# Appendix A. Self-limited decay of a floating negative bitline

## A.1 Premises and conventions

A negative-bitline write assist pulls a bitline of an SRAM column below ground and then leaves it floating. We write the bitline potential as $-u$, so that $u>0$ is its depth below ground. The bitline is released at $t=0$ with $u=u_0>0$, the initial boost. The $N$ unselected cells of the column are connected to it through n-channel access transistors, and the problem is to find the depth $u(t)$ that their leakage leaves at a later time. The results rest on four premises.

1. The bitline is a single equipotential node with a constant capacitance $C$ to ground. After release, its charge changes through the channel currents of the unselected access transistors and through no other path.
2. The unselected word lines are at ground, and the storage node behind transistor $i$ is held at a fixed potential $V_i\ge 0$. For $u>0$ the bitline is therefore the source of each transistor, with $V_{GS}=u$ and $V_{DS}=V_i+u$.
3. The temperature $T$ is constant, and the threshold voltages do not depend on the source–body or drain bias.
4. Over the whole range of $u$ considered, each transistor obeys the subthreshold law below, with a slope factor $n\ge 1$ common to all of them.

$$
I_i=I_{0,i}\,e^{V_{GS}/p}\left(1-e^{-V_{DS}/\phi_t}\right),\qquad \phi_t=\frac{kT}{q},\qquad p=n\phi_t . \tag{A1}
$$

Here $k$ is Boltzmann's constant, $q$ the elementary charge, $\phi_t$ the thermal voltage and $p$ the slope voltage. A transistor is called *saturated* when the bracket in (A1) is replaced by 1. The zero-bias leakage $I_{0,i}$ is thus the saturated current at $V_{GS}=0$ and at the temperature $T$. Sections A.2 to A.5 treat saturated transistors. Section A.6 restores the bracket and bounds its effect.

The currents are counted positive from the storage nodes into the bitline. The bitline charge is $-Cu$, and it grows at the rate of the total current $J=\sum_i I_i$, so that

$$
C\,\frac{du}{dt}=-J(u). \tag{A2}
$$

All solutions are restricted to $u\ge 0$, where the assignment of source and drain in premise 2 applies.

## A.2 The smallest model: one capacitor and one transistor

Take a single saturated transistor with zero-bias leakage $I_*$. Equation (A2) becomes

$$
C\,\frac{du}{dt}=-I_*\,e^{u/p}. \tag{A3}
$$

Introduce the variable $x=e^{-u/p}$, which is the zero-bias leakage divided by the instantaneous current. It starts at $x_0=e^{-u_0/p}$ and rises to 1 as the bitline returns to ground. By the chain rule,

$$
\frac{dx}{dt}=-\frac{x}{p}\,\frac{du}{dt}=\frac{x}{p}\,\frac{I_*}{C\,x}=\frac{1}{\tau},\qquad \tau=\frac{Cp}{I_*}. \tag{A4}
$$

The variable $x$ advances at a constant rate. Hence $x=x_0+t/\tau$, and

$$
u(t)=-p\,\ln\!\left(e^{-u_0/p}+\frac{t}{\tau}\right). \tag{A5}
$$

The depth reaches zero when $x=1$, which happens at

$$
t_0=\tau\left(1-e^{-u_0/p}\right). \tag{A6}
$$

Equation (A5) therefore holds for $0\le t\le t_0$. Since $t_0<\tau$ for every finite boost, no choice of $u_0$ keeps the bitline of this model below ground for as long as $\tau$.

The boost enters (A5) through a second time scale, which we call the memory time:

$$
t_c=\tau\,e^{-u_0/p}=\frac{Cp}{J(u_0)}. \tag{A7}
$$

It is the time in which the initial current, if it stayed constant, would remove the charge $Cp$. Factoring either $x_0$ or $1/\tau$ out of the logarithm in (A5) gives two equivalent forms,

$$
u(t)=u_0-p\,\ln\!\left(1+\frac{t}{t_c}\right)=p\,\ln\frac{\tau}{t+t_c}. \tag{A8}
$$

The first form shows that the depth initially falls with slope $-p/t_c$ and has lost $p\ln 2$ at $t=t_c$. The second shows that the trajectories for different boosts are one and the same curve, shifted along the time axis by $t_c$. Differentiating it gives the current,

$$
J(t)=-C\,\frac{du}{dt}=\frac{Cp}{t+t_c}. \tag{A9}
$$

For $t\gg t_c$ the current tends to $Cp/t$, which contains neither the boost nor the zero-bias leakage.

## A.3 Loss of memory of the boost

Each additional slope voltage of boost divides $t_c$ by $e$. As $u_0\to\infty$ at fixed $t$, the shift in (A8) vanishes and the depth tends to the envelope

$$
u_\infty(t)=p\,\ln\frac{\tau}{t},\qquad 0<t<\tau . \tag{A10}
$$

A trajectory with finite boost lies below the envelope by

$$
u_\infty(t)-u(t)=p\,\ln\!\left(1+\frac{t_c}{t}\right)\le p\,\frac{\tau}{t}\,e^{-u_0/p}, \tag{A11}
$$

where the inequality follows from $\ln(1+z)\le z$. The dependence on the boost thus disappears exponentially in $u_0$. The fraction of a small extra boost that survives until time $t$ is the sensitivity

$$
S(t)=\left.\frac{\partial u}{\partial u_0}\right|_t=\frac{x_0}{x}=\frac{1}{1+t/t_c}. \tag{A12}
$$

It equals 1 at release and 1/2 at $t=t_c$, and it approaches $t_c/t$ for $t\gg t_c$. This is the sense in which the decay is self-limited: a deeper bitline turns the transistor on more strongly, and the added current removes the added charge.

To state what counts as a large boost, use $t/\tau=e^{-u_\infty/p}$ to write (A5) symmetrically:

$$
e^{-u/p}=e^{-u_0/p}+e^{-u_\infty/p}. \tag{A13}
$$

The sum on the right exceeds its larger term and is at most twice that term. The depth therefore lies below the smaller of $u_0$ and $u_\infty(t)$, by no more than $p\ln 2$. A boost is large at time $t$ when $u_0-u_\infty(t)\gg p$. By (A11), the depth is within a tolerance $\delta$ of the envelope when

$$
u_0\ge u_\infty(t)-p\,\ln\!\left(e^{\delta/p}-1\right). \tag{A14}
$$

The same solution limits the time for which a required depth $u_r$, with $0<u_r<u_0$, can be held. The variable $x$ has to travel from $x_0$ to $e^{-u_r/p}$ at the rate $1/\tau$, so the hold time is

$$
t_r=t_{\max}\left[1-e^{-(u_0-u_r)/p}\right],\qquad t_{\max}=\tau\,e^{-u_r/p}. \tag{A15}
$$

Conversely, the boost that leaves the depth $u_r$ at the end of a write window of length $t_w$ is

$$
u_0^{\mathrm{req}}=-p\,\ln\!\left(e^{-u_r/p}-\frac{t_w}{\tau}\right). \tag{A16}
$$

It is finite for $t_w<t_{\max}$ and diverges as $t_w$ approaches $t_{\max}$. For a longer window no boost meets the requirement.

## A.4 Comparison with the statement for N transistors

In a column of $N$ saturated transistors, all have the same gate–source voltage $u$ and the same slope voltage $p$. The exponential factors out of the sum:

$$
J(u)=\sum_{i=1}^{N}I_{0,i}\,e^{u/p}=NI_0\,e^{u/p},\qquad I_0=\frac1N\sum_{i=1}^{N}I_{0,i}. \tag{A17}
$$

This is the current of the one-transistor model with $I_*=NI_0$. The general statement follows from (A5) with no further approximation:

$$
u(t)=-p\,\ln\!\left[e^{-u_0/p}+\frac{NI_0\,t}{Cp}\right],\qquad 0\le t\le t_0 . \tag{A18}
$$

Equations (A6) to (A16) carry over with $\tau=Cp/(NI_0)$. Unequal leakages enter through their arithmetic mean, so their spread at a fixed mean has no effect on the trajectory.

Because $N$, $I_0$ and $C$ occur in the single combination $NI_0/C$, the smallest model can be matched to the column in two ways. One transistor of leakage $I_0$ on its share $C/N$ of the capacitance follows the same trajectory as the whole column. One such transistor on the full capacitance follows that trajectory $N$ times more slowly. It also follows that doubling $N$ at fixed $C$ halves $\tau$, $t_c$ and every hold time, and lowers the envelope by $p\ln 2$, whereas doubling $N$ and $C$ together changes none of them.

## A.5 Numbers for a model column

Consider a bitline released at −300 mV at a temperature of 110 °C, that is, $T$ = 383.15 K. The column is a model system with the following assumed parameters: $N$ = 256 unselected transistors, a capacitance $C$ = 50 fF, a slope factor $n$ = 1.5, and a zero-bias leakage $I_0$ = 0.2 nA per transistor at this temperature. The results below are those of this model.

The thermal voltage is 33.0 mV and the slope voltage is $p$ = 49.5 mV, so the boost amounts to 6.06 slope voltages. It raises the current of each transistor by a factor of 427, to 85.5 nA, and the column initially carries 21.9 µA. The time scales are $\tau$ = 48.4 ns and $t_c$ = 0.113 ns, and the bitline reaches ground at $t_0$ = 48.3 ns. The equivalent smallest model is one transistor of leakage $I_0$ on a capacitance of 0.195 fF.

Table A1 evaluates (A18) for this boost and for a smaller and a larger one. All listed times precede the zero crossings of the three trajectories.

**Table A1.** Remaining depth for three boosts, the envelope (A10), and the sensitivity (A12) for the boost of 300 mV.

| $t$ (ns) | $u$ (mV), boost 200 mV | $u$ (mV), boost 300 mV | $u$ (mV), boost 400 mV | $u_\infty$ (mV) | $S$ |
|---|---|---|---|---|---|
| 0.01 | 199.4 | 295.8 | 374.7 | 420.2 | 0.919 |
| 0.1 | 194.5 | 268.6 | 299.2 | 306.1 | 0.531 |
| 1 | 161.6 | 186.8 | 191.4 | 192.1 | 0.102 |
| 10 | 74.0 | 77.5 | 78.0 | 78.1 | 0.0112 |
| 30 | 22.3 | 23.5 | 23.6 | 23.7 | 0.00376 |

The outer trajectories start 200 mV apart. Their separation is 29.8 mV after 1 ns and 3.98 mV after 10 ns.

The plot below shows the depth (A18) of the model column for the three boosts, together with the envelope (A10), on a logarithmic time axis with $p$ = 49.5 mV and $\tau$ = 48.4 ns held fixed. Each trajectory stays near its initial depth until $t$ approaches its memory time, which is 0.853 ns for the boost of 200 mV and 0.0150 ns for that of 400 mV. It then bends over and approaches the envelope from below, a straight line that falls by 114 mV per decade of time whatever the boost.

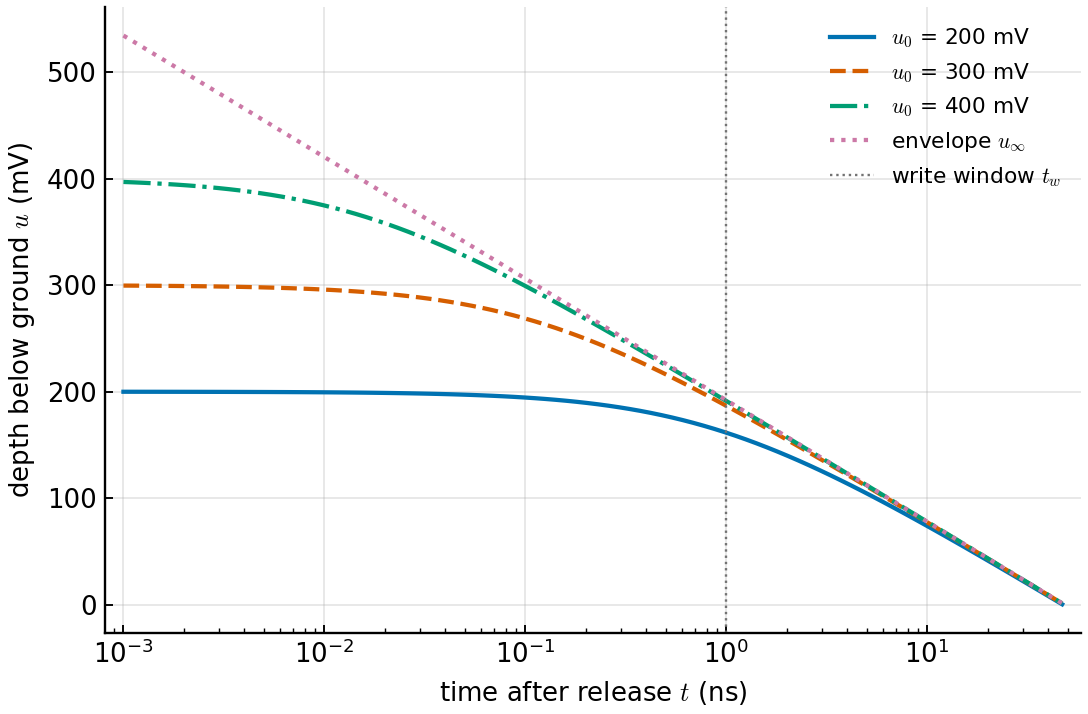

Take a write window $t_w$ = 1 ns, which is 8.83 memory times for the boost of 300 mV. At its end the depth is 186.8 mV, and the envelope lies 5.31 mV deeper. No increase of the boost can gain more than this difference. Raising the boost to 400 mV places an extra charge of magnitude 5 fC on the bitline and gains 4.57 mV, so that 95.4 % of the extra charge has leaked away within the window. By (A14), coming within $\delta$ = 1 mV of the envelope takes a boost of 385 mV. Halving $N$ at fixed $C$, in contrast, raises the envelope itself by 34.3 mV.

For a required depth $u_r$ = 150 mV, (A15) gives a hold time of 2.23 ns, which is 95.2 % of the ceiling $t_{\max}$ = 2.34 ns. The window is shorter than this ceiling, and (A16) shows that a boost of 178 mV suffices. For a required depth of 200 mV the ceiling falls to 0.853 ns. This is shorter than the window, so the requirement cannot be met with any boost.

## A.6 Stored data: two transistors

The bracket in (A1) depends on the potential of the storage node. The smallest model that contains both data values has two transistors of equal leakage $I_0$, one with its node at the supply voltage $V_{DD}$ and one with its node at ground. Adding their currents gives

$$
J(u)=I_*\,e^{u/p}\left(1-f\,e^{-u/\phi_t}\right), \tag{A19}
$$

with $I_*=2I_0$ and $f=\tfrac12\left(1+e^{-V_{DD}/\phi_t}\right)$. Summing (A1) over an arbitrary column gives the same form, with

$$
I_*=NI_0,\qquad f=\frac{1}{NI_0}\sum_{i=1}^{N}I_{0,i}\,e^{-V_i/\phi_t}. \tag{A20}
$$

The stored pattern thus enters through one number $f$ between 0 and 1. The saturated model is the limit $f=0$, and a column with all nodes on this bitline's side at ground has $f=1$.

Since $e^{-u/\phi_t}=x^n$, the step that led to (A4) now gives

$$
\frac{dx}{dt}=\frac{1-f x^n}{\tau}. \tag{A21}
$$

Separating the variables and integrating the geometric series term by term, for $fx^n<1$, yields

$$
G(x)-G(x_0)=\frac{t}{\tau}, \tag{A22}
$$

$$
G(x)=\int_0^x\frac{dy}{1-fy^n}=\sum_{j=0}^{\infty}\frac{f^j x^{nj+1}}{nj+1}=x\;{}_2F_1\!\left(1,\tfrac1n;1+\tfrac1n;fx^n\right), \tag{A23}
$$

where ${}_2F_1$ is the Gauss hypergeometric function. The term $j=0$ reproduces (A18). For $n=1$ and $f>0$, (A21) is linear and has the elementary solution

$$
x(t)=\frac1f-\left(\frac1f-x_0\right)e^{-ft/\tau}, \tag{A24}
$$

which tends to $x_0+t/\tau$ as $f\to0$.

The self-limiting survives for every $f$. As $u_0\to\infty$, $G(x_0)$ tends to zero, and (A22) defines an envelope $G(x)=t/\tau$ that is independent of the boost. Differentiating (A22) at fixed $t$ gives the sensitivity

$$
S=\frac{x_0}{x}\,\frac{1-fx^n}{1-fx_0^n}\le\frac{x_0}{x}. \tag{A25}
$$

The arrival at ground does depend on the pattern. For $f<1$ it occurs at the finite time $\tau\,[G(1)-G(x_0)]$. For $f=1$ the series (A23) diverges at $x=1$ like the harmonic series, and the bitline approaches ground without reaching it. A positive $u$ is therefore not sufficient for (A18) to hold: saturation is a separate premise.

The departure from (A18) can be bounded. Let $x_s=x_0+t/\tau$ and $u_s=-p\ln x_s$ denote the saturated solution, for $0\le t\le t_0$. By (A21), $dx/dt\le1/\tau$, so that $x\le x_s$. Inserting this into (A21) gives $dx/dt\ge(1-fx_s^n)/\tau$, and integration gives

$$
x\ge x_s-\frac{f\left(x_s^{n+1}-x_0^{n+1}\right)}{n+1}\ge x_s\left(1-\frac{f x_s^n}{n+1}\right). \tag{A26}
$$

Taking logarithms of the upper and lower bounds on $x$, we obtain

$$
0\le u-u_s\le-p\,\ln\!\left(1-\frac{f\,e^{-u_s/\phi_t}}{n+1}\right). \tag{A27}
$$

Equation (A18) is thus a lower bound on the depth for any stored pattern, and its error falls exponentially as $u_s$ rises above the thermal voltage.

For the model column with equal leakages, the boost of 300 mV and an assumed supply $V_{DD}$ = 0.8 V, a pattern with all nodes high has $f$ = 3.0 × 10⁻¹¹. The bound (A27) is then at most 5.9 × 10⁻¹³ V up to $t_0$. Table A2 gives the solution of (A22) for two other patterns. The half-and-half pattern is the two-transistor model on a capacitance $2C/N$.

**Table A2.** Excess depth over the saturated solution and its bound (A27), in mV. At $t_w$ the saturated depth is 186.8 mV, and at $t_0$ it is zero.

| Storage nodes | $f$ | Excess at $t_w$ | Bound at $t_w$ | Excess at $t_0$ | Bound at $t_0$ |
|---|---|---|---|---|---|
| Half high, half at ground | 0.500 | 0.0345 | 0.0346 | 9.11 | 11.1 |
| All at ground | 1 | 0.0689 | 0.0692 | 16.9 | 25.3 |

At the end of the write window the stored pattern changes the depth by less than a thousandth of its value. The sensitivity there is 0.1015 with all nodes at ground, against 0.1017 in the saturated model. Near ground the pattern has a larger effect: the half-and-half column crosses zero at 62.8 ns instead of 48.3 ns.

## A.7 The condition on a general leakage law

The property of the current that produces self-limiting can be read from (A2). Let $J(u)$ be any continuous function that is positive for $u>0$. Separation of variables gives

$$
t=C\int_{u(t)}^{u_0}\frac{dv}{J(v)},\qquad S=\frac{J(u)}{J(u_0)}, \tag{A28}
$$

where the second relation follows by differentiating the first with respect to $u_0$ at fixed $t$. Equations (A12) and (A25) are special cases of it. Define the time needed to fall from an infinite depth to $u$,

$$
\Theta(u)=C\int_u^{\infty}\frac{dv}{J(v)}. \tag{A29}
$$

If this integral diverges at its upper limit, the time needed to fall to any given depth grows without bound with $u_0$. The depth remaining at a fixed time then grows without bound as well. An ohmic leak $J=gu$ of conductance $g$ is such a case: it gives $u=u_0e^{-gt/C}$, proportional to the boost at all times.

If the integral converges, $\Theta$ decreases strictly to zero with increasing $u$, and (A28) becomes

$$
\Theta\big(u(t)\big)=t+\Theta(u_0). \tag{A30}
$$

Every trajectory is then the curve $\Theta^{-1}(t)$ shifted in time by $\Theta(u_0)$. The shift vanishes as $u_0\to\infty$, so for $0<t<\Theta(0^+)$ the remaining depth tends to a finite limit independent of the boost. Convergence of (A29) is therefore necessary and sufficient for self-limited decay. The column with stored data has $\Theta=\tau\,G(e^{-u/p})$. The single saturated transistor has $\Theta=\tau e^{-u/p}$, for which the shift $\Theta(u_0)$ is the memory time $t_c$, the value $\Theta(u_r)$ is the ceiling $t_{\max}$, and (A30) is the closed form (A5).